# Exchange isotherm with by-product readsorption

## Statement

A metal precursor $\mathrm{ML}_n$ exchanges one ligand with a surface hydroxyl group and releases the by-product HL, which can return and reverse the step:

$$\mathrm{ML}_n(g)+\mathrm{OH}(s)\rightleftharpoons \mathrm{O{-}ML}_{n-1}(s)+\mathrm{HL}(g).$$

At equilibrium the exchanged fraction of the sites is

$$\theta=\frac{K\,p_M}{K\,p_M+p_{HL}}=\frac{Kr}{1+Kr},\qquad r=\frac{p_M}{p_{HL}}.$$

At fixed temperature $\theta$ depends on the two pressures through their ratio $r$ alone. Multiplying both by the same factor leaves $\theta$ unchanged.

**Premises and conventions**

- The $N$ sites are equivalent and independent. Each is either a hydroxyl group or an exchanged group bound to that one site.
- Both gases are ideal, and reservoirs hold their partial pressures $p_M>0$ and $p_{HL}>0$ fixed.
- $K$ is the equilibrium constant, with the same standard pressure $p^\circ$ for both gases. One gas molecule stands on each side of the reaction, so $p^\circ$ cancels and $K$ multiplies a plain pressure ratio.

For titanium isopropoxide on hydroxylated alumina, M is Ti, L is $\mathrm{OCH(CH_3)_2}$, $n=4$ and HL is isopropanol. The numbers below belong to a model with this stoichiometry. Its energy, rate constant and binding constant are assumed.

## Smallest model: two sites

Two is the smallest number of sites for which independence has content. Let $P_j$ be the probability that $j$ of the two sites are exchanged. A hydroxyl site is exchanged at the rate $a=k_f p_M$, and an exchanged site is restored at the rate $b=k_r p_{HL}$. Then

$$\begin{aligned}
\dot P_0&=-2aP_0+bP_1,\\
\dot P_1&=2aP_0-(a+b)P_1+2bP_2,\\
\dot P_2&=aP_1-2bP_2 .
\end{aligned}$$

The stationary solution, with $x=a/b$, is

$$P_0=\frac{1}{(1+x)^2},\qquad P_1=\frac{2x}{(1+x)^2},\qquad P_2=\frac{x^2}{(1+x)^2},$$

and the exchanged fraction is

$$\theta=\frac{P_1+2P_2}{2}=\frac{x+x^2}{(1+x)^2}=\frac{x}{1+x}.$$

With $k_f/k_r=K$, which the general proof below supplies, $x=Kr$ and the stated isotherm follows.

### Numbers

The temperature is 500 K. The assumed standard free energy of exchange is $\Delta g=-$50 meV per site, which gives $K=e^{-\Delta g/k_BT}=$ 3.19. The assumed reverse rate constant is $k_r=$ 0.01 Pa⁻¹ s⁻¹, so that $k_f=Kk_r=$ 0.0319 Pa⁻¹ s⁻¹. Case A is the starting point. Case B multiplies both pressures by 10, and case C multiplies the precursor pressure alone by 10. The last row is the relaxation time $\tau=1/(a+b)$, derived below.

| Quantity | A | B | C |
|---|---:|---:|---:|
| $p_M$ (Pa) | 10 | 100 | 100 |
| $p_{HL}$ (Pa) | 20 | 200 | 20 |
| $P_0$ | 0.148 | 0.148 | 0.00348 |
| $P_1$ | 0.474 | 0.474 | 0.111 |
| $P_2$ | 0.378 | 0.378 | 0.886 |
| $\theta$ | 0.615 | 0.615 | 0.941 |
| $\tau$ (s) | 1.93 | 0.193 | 0.295 |

Cases A and B share all three probabilities, hence also $\theta$. Case C has a different ratio and a larger $\theta$.

## Proof for any number of sites

Let $g_0$ and $g_1$ be the free energies of a hydroxyl site and an exchanged site, including their internal motion. Exchange takes one $\mathrm{ML}_n$ from its reservoir and adds one HL to the other. The free energy of site and reservoirs therefore changes by

$$g_1-g_0+\mu_{HL}-\mu_M .$$

For ideal gases $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$. The statistical weight of an exchanged site relative to a hydroxyl site is then

$$x=e^{-(g_1-g_0+\mu_{HL}-\mu_M)/k_BT}=K\frac{p_M}{p_{HL}},$$

$$K=e^{-\Delta g/k_BT},\qquad \Delta g=g_1-g_0+\mu_{HL}^\circ-\mu_M^\circ .$$

There are $\binom{N}{j}$ ways to choose $j$ exchanged sites, and independence gives each choice the weight $x^j$. The partition function and the mean fraction are

$$\Xi=\sum_{j=0}^{N}\binom{N}{j}x^j=(1+x)^N,\qquad
\theta=\frac{x}{N}\frac{d\ln\Xi}{dx}=\frac{x}{1+x}.$$

Inserting $x=Kp_M/p_{HL}$ proves the statement.

The rates must reproduce this equilibrium. For a single site, detailed balance reads $(1-\theta)k_fp_M=\theta k_rp_{HL}$. Since $\theta/(1-\theta)=Kp_M/p_{HL}$, it follows that $k_f/k_r=K$.

**Comparison.** For $N=2$ the weights $1,\,2x,\,x^2$ are those of the stationary solution above. The two-site model thus gives the general isotherm without a correction for its size. The number of sites changes the distribution of $j$, while the mean fraction stays $x/(1+x)$.

## What the common pressure scale changes

The rate equations give, for the mean fraction of the two sites,

$$\dot\theta=\tfrac12(\dot P_1+2\dot P_2)=a(1-\theta)-b\theta .$$

Starting from hydroxyl groups alone,

$$\theta(t)=\frac{a}{a+b}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{k_fp_M+k_rp_{HL}} .$$

A common factor $s$ on both pressures divides $\tau$ by $s$ and leaves the final value $a/(a+b)$ unchanged. Diluting the gas mixture with an inert carrier at fixed temperature and total pressure lowers both partial pressures by the same factor, $s<1$. It therefore slows the approach to equilibrium without shifting it.

The exchanged fraction $\theta(t)$, starting from hydroxyl groups alone, is plotted against time for the pressures of cases A, B and C, with the temperature fixed at 500 K, $\Delta g=-$50 meV and $k_r=$ 0.01 Pa⁻¹ s⁻¹. Curves A and B approach the same final value, B much sooner than A. Curve C, with a larger pressure ratio, levels off at a higher fraction.

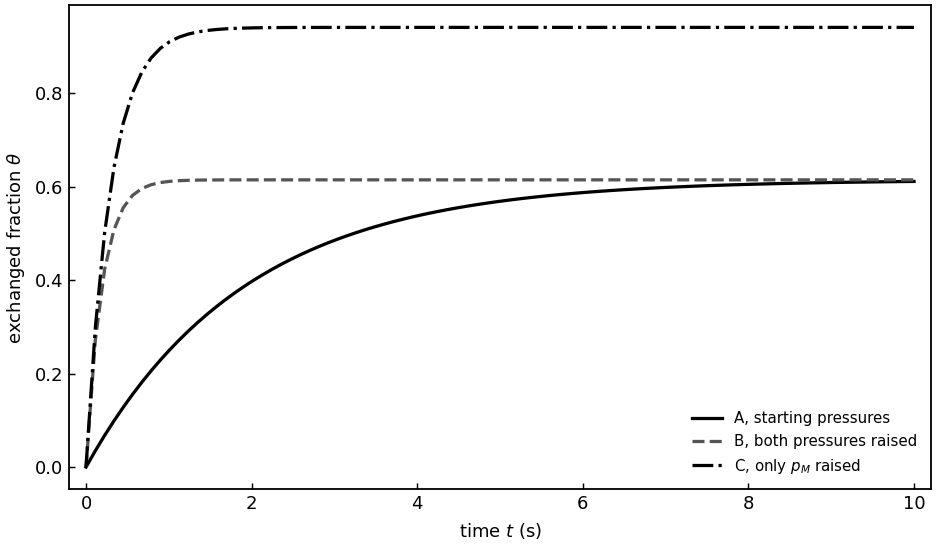

## By-product limit for a required exchange

The unexchanged fraction is

$$1-\theta=\frac{p_{HL}}{Kp_M+p_{HL}} .$$

It increases with $p_{HL}$ at fixed $p_M$ and vanishes as $p_{HL}\to0$. An equilibrium fraction of at least $\theta_*$ requires

$$p_{HL}\le Kp_M\frac{1-\theta_*}{\theta_*} .$$

For $\theta_*=$ 0.99 and $p_M=$ 10 Pa, the model allows a by-product pressure of at most 0.322 Pa.

## Why the two-state premise matters

Let a hydroxyl site also bind an intact HL molecule, as a third state that counts as unexchanged. This state takes one HL from the gas, so its weight relative to a free hydroxyl site is $Bp_{HL}$, with $B$ independent of pressure. The sum of weights per site becomes $1+x+Bp_{HL}$, and

$$\theta=\frac{x}{1+x+Bp_{HL}}=\frac{Kp_M}{Kp_M+p_{HL}+Bp_{HL}^2} .$$

A common factor $s$ leaves $x$ unchanged but turns $Bp_{HL}$ into $sBp_{HL}$, so $\theta$ falls as $s$ grows. With an assumed $B=$ 0.05 Pa⁻¹, the exchanged fraction is 0.444 at the pressures of case A and 0.127 at those of case B. Dependence on the ratio alone thus rests on the premise that no site binds an additional gas molecule in this way.